# How the microwave breakdown minimum responds to changes

A process gas fills a wide gap of width $L$ between the dielectric window of a microwave plasma source and a parallel plate. How do the minimum ignition field and its pressure respond when one condition changes?

## Model

Electrons of charge $-q$ and mass $m$ move in a uniform field of rms value $E$ and angular frequency $\omega$. Their speed-independent momentum-transfer frequency is $\nu=kp/(k_BT)$, with rate coefficient $k$, pressure $p$ and gas temperature $T$. Their mean energy is $qu$, each ionization costs $qU$, and each collision removes on average a fraction $\delta$ of the energy. We hold $u$, $U$ (both in volts) and $\delta$ independent of pressure and field.

Electrons are lost by free diffusion alone, to absorbing walls, with mean free path and oscillation amplitude taken as small against $L$. The diffusion coefficient is $D=2qu/(3m\nu)$. At breakdown, ionization replaces the loss rate $D/\Lambda^2$ of the lowest diffusion mode, where $\Lambda=L/\pi$.

The motion $m\dot v=-\sqrt2\,qE\cos\omega t-m\nu v$ gives the cycle-averaged heating per electron, which balances the two losses:

$$\frac{q^2E^2\nu}{m(\nu^2+\omega^2)}=qU\frac{D}{\Lambda^2}+\delta qu\nu .$$

Hence

$$E^2=\left(1+\frac{\omega^2}{\nu^2}\right)(a+b\nu^2),\qquad a=\frac{2uU}{3\Lambda^2},\quad b=\frac{m\delta u}{q}.$$

The pressure-dependent terms, $a\omega^2/\nu^2$ and $b\nu^2$, have a fixed product, so their sum is least when they are equal:

$$E_{\min}=\sqrt a+\omega\sqrt b,\qquad \nu_*^2=\omega\sqrt{a/b},\qquad p_*=\frac{k_BT\nu_*}{k}.$$

## Predict by reasoning

Define $r=\omega\sqrt{b/a}=b\nu_*^2/a$, the ratio of collisional to ionization loss at the optimum. If a change multiplies $\sqrt a$ by $A$ and $\omega\sqrt b$ by $B$, then

$$\frac{E'_{\min}}{E_{\min}}=\frac{A+rB}{1+r},\qquad p_*\propto\frac{T}{k}\left(\frac{\omega}{L}\right)^{1/2}\left(\frac{U}{\delta}\right)^{1/4}.$$

- **Double the frequency.** Heating weakens, most at low pressure. The minimum field rises ($A=1$, $B=2$) and $p_*$ grows by $\sqrt2$.
- **Halve the gap.** Diffusion loss quadruples, which also penalizes low pressure. The field rises ($A=2$, $B=1$) and $p_*$ grows by $\sqrt2$.
- **Double $\delta$.** Collisional loss doubles, penalizing high pressure. The field rises ($A=1$, $B=\sqrt2$) and $p_*$ falls by the factor $2^{-1/4}$.
- **Double $u$.** Both losses double, so the field rises by $\sqrt2$ and $p_*$ stays.
- **Double $T$ at fixed $k$.** Twice the pressure restores the same $\nu$, so $p_*$ doubles and the minimum field stays.

## Calculate

Take 2.45 GHz, $L$ = 1 cm and $T$ = 300 K. For a model gas assume $u$ = 3 V, $U$ = 30 V, $\delta$ = 0.01 and $k$ = 10⁻¹³ m³/s. These give $r$ = 2.61 and the following model results.

| Change | $E_{\min}$ (V/cm) | Field factor | $p_*$ (Pa) | Pressure factor |
|---|---|---|---|---|
| None | 87.9 | 1 | 394 | 1 |
| Frequency doubled | 151 | 1.72 | 558 | 1.41 |
| Gap halved | 112 | 1.28 | 558 | 1.41 |
| $\delta$ doubled | 114 | 1.30 | 332 | 0.841 |
| $u$ doubled | 124 | 1.41 | 394 | 1 |
| $T$ doubled | 87.9 | 1 | 789 | 2 |

Doubling the frequency and halving the gap shift the optimum equally, but their field factors differ by $(r-1)/(r+1)$. Here $r>1$, so the frequency change costs more field.

Finally, change the pressure alone to $p=sp_*$. Substituting $\nu=s\nu_*$ gives

$$\frac{E^2}{E_{\min}^2}=1+\frac{r}{(1+r)^2}\left(s-\frac1s\right)^2 .$$

Doubling or halving the pressure therefore raises the breakdown field by the same factor, here 1.20. Since $r/(1+r)^2\le 1/4$, this factor is at most $5/4$ for any parameters of the model.

The plot below shows the breakdown field against pressure for the model gas at 2.45 GHz, $L$ = 1 cm and $T$ = 300 K, and for three of the changes, each made alone. On the logarithmic pressure axis every curve is symmetric about its minimum, which lies at 394 Pa and 87.9 V/cm in the unchanged case. Doubling the frequency or halving the gap raises mainly the low-pressure branch and moves the minimum up to 558 Pa, whereas doubling $\delta$ raises mainly the high-pressure branch and moves it down to 332 Pa.

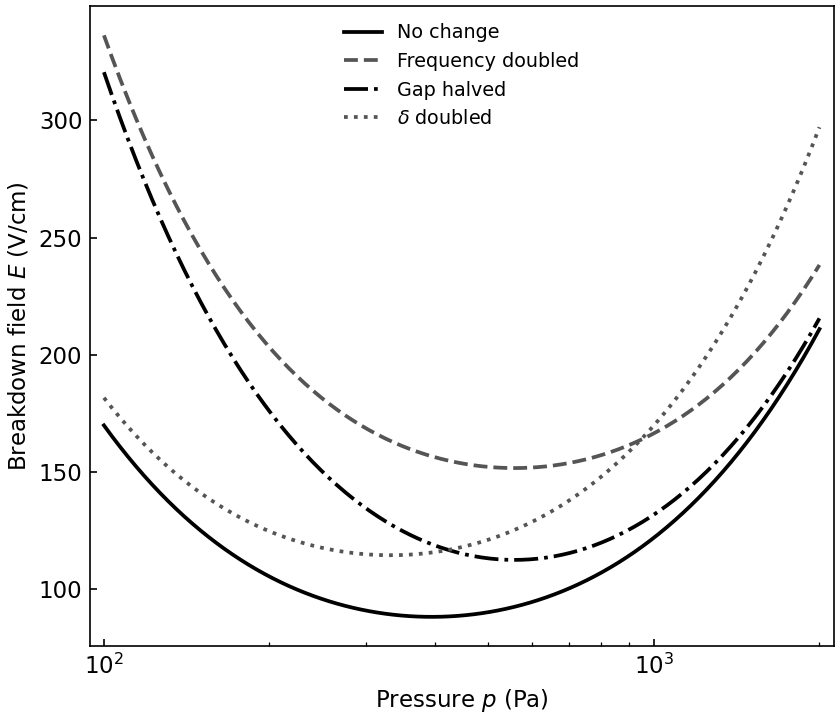

